\section*{Separatrix slope and growth rate of an asymmetric latch}

\textbf{Result.} Let $v_1,v_2$ be the node voltages of a cross-coupled inverter pair, measured from its metastable point. With constant node capacitances to ground, positive transconductances and zero output conductance, the linearised equations are
\begin{equation}
C_1\dot v_1=-g_{m1}v_2,\qquad C_2\dot v_2=-g_{m2}v_1 .
\label{eq:latch}
\end{equation}
The growth rate is $1/\tau$, and the line $v_1=r\,v_2$ divides the basins of the two logic states, where
\begin{equation}
\tau=\sqrt{\frac{C_1C_2}{g_{m1}g_{m2}}},\qquad
r=\sqrt{\frac{g_{m1}C_2}{g_{m2}C_1}} .
\label{eq:result}
\end{equation}

\textbf{Model keeper.} The forward inverter senses node 1 and drives node 2 with an assumed $g_{m2}=$ 0.4 mA/V. The feedback inverter drives node 1 and is one quarter the size. Transconductance is taken as proportional to size, so $g_{m1}=g_{m2}/4$. The assumed loads are $C_1=$ 2 fF and $C_2=$ 3 fF. The latch is released at $v_1(0)=$ 40 mV and $v_2(0)=$ 50 mV. Which node goes high?

\textbf{Wrong attempt.} \emph{This argument is false.} Each inverter drives the other, so exchanging the nodes leaves \eqref{eq:latch} unchanged. A state on $v_1=v_2$ therefore stays on that line, which divides the basins. For the given $v_2(0)$ the threshold is $v_1(0)=$ 50 mV. The released state lies below it, so node 2 goes high.

\textbf{Symptom.} A trajectory cannot leave a separatrix. Yet at $v_1=v_2=v$, \eqref{eq:latch} gives
\begin{equation}
\frac{d(v_1-v_2)}{dt}=\left(\frac{g_{m2}}{C_2}-\frac{g_{m1}}{C_1}\right)v ,
\end{equation}
which is 4.17 mV/ps at $v=$ 50 mV.

\textbf{Faulty line.} The error is ``exchanging the nodes leaves the equations unchanged''. The exchange swaps $g_{m1}/C_1$ with $g_{m2}/C_2$, so the claim requires these ratios to be equal, which is the condition $r=1$.

\textbf{Mended derivation.} From \eqref{eq:result}, $g_{m1}/C_1=r/\tau$ and $g_{m2}/C_2=1/(r\tau)$. Define $p=v_1-rv_2$ and $q=v_1+rv_2$. Then
\begin{equation}
\dot p=-\frac{r v_2}{\tau}+\frac{v_1}{\tau}=\frac{p}{\tau},\qquad
\dot q=-\frac{r v_2}{\tau}-\frac{v_1}{\tau}=-\frac{q}{\tau}.
\end{equation}
With initial values $p_0,q_0$,
\begin{equation}
v_1=\frac{q_0e^{-t/\tau}+p_0e^{t/\tau}}{2},\qquad
v_2=\frac{q_0e^{-t/\tau}-p_0e^{t/\tau}}{2r}.
\label{eq:solution}
\end{equation}
For $p_0>0$ node 1 rises and node 2 falls at late times; for $p_0<0$ the roles reverse. For $p_0=0$ the state decays to the metastable point. The boundary is therefore $v_1=rv_2$, which proves the result within the linear model.

\textbf{Size of the error.} The model keeper has $\tau=$ 12.2 ps and $r=$ 0.612. At $v_2(0)=$ 50 mV the correct threshold is $v_1(0)=$ 30.6 mV. The wrong threshold is too high by 19.4 mV, or 63.3\% of the correct value.

The released state has $p_0=$ 9.38 mV, which is positive, so node 1 goes high: the wrong attempt predicts the opposite logic state. Setting $v_1=v_2$ in \eqref{eq:solution} gives the time at which the trajectory crosses the supposed boundary,
\begin{equation}
t_\times=\frac{\tau}{2}\ln\frac{q_0(1-r)}{p_0(1+r)} ,
\end{equation}
which is 3.63 ps after release.

The trajectory crosses the supposed boundary $v_1=v_2$ but stays above the correct one, $v_1=rv_2$, as the plot of $v_1$ against $v_2$ shows for $r=$ 0.612. It starts at the released state, $v_1(0)=$ 40 mV and $v_2(0)=$ 50 mV, and runs to the left: $v_2$ falls throughout, while $v_1$ first dips and then rises.

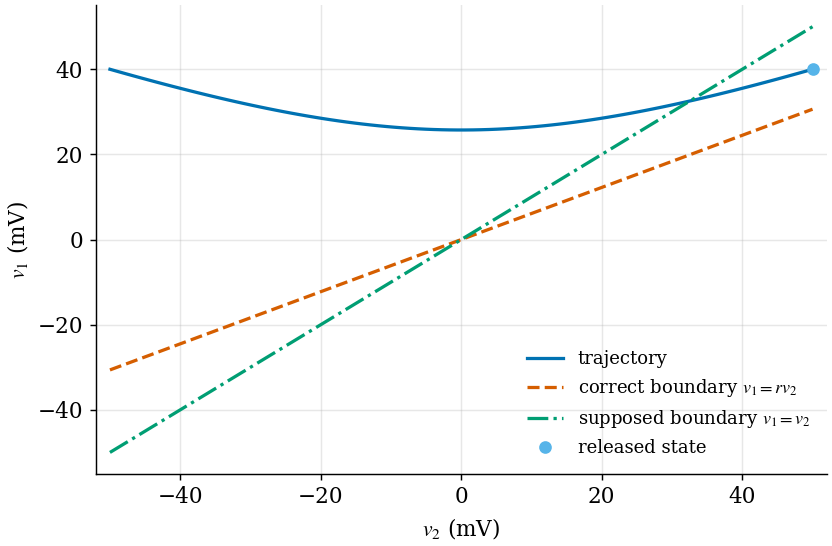

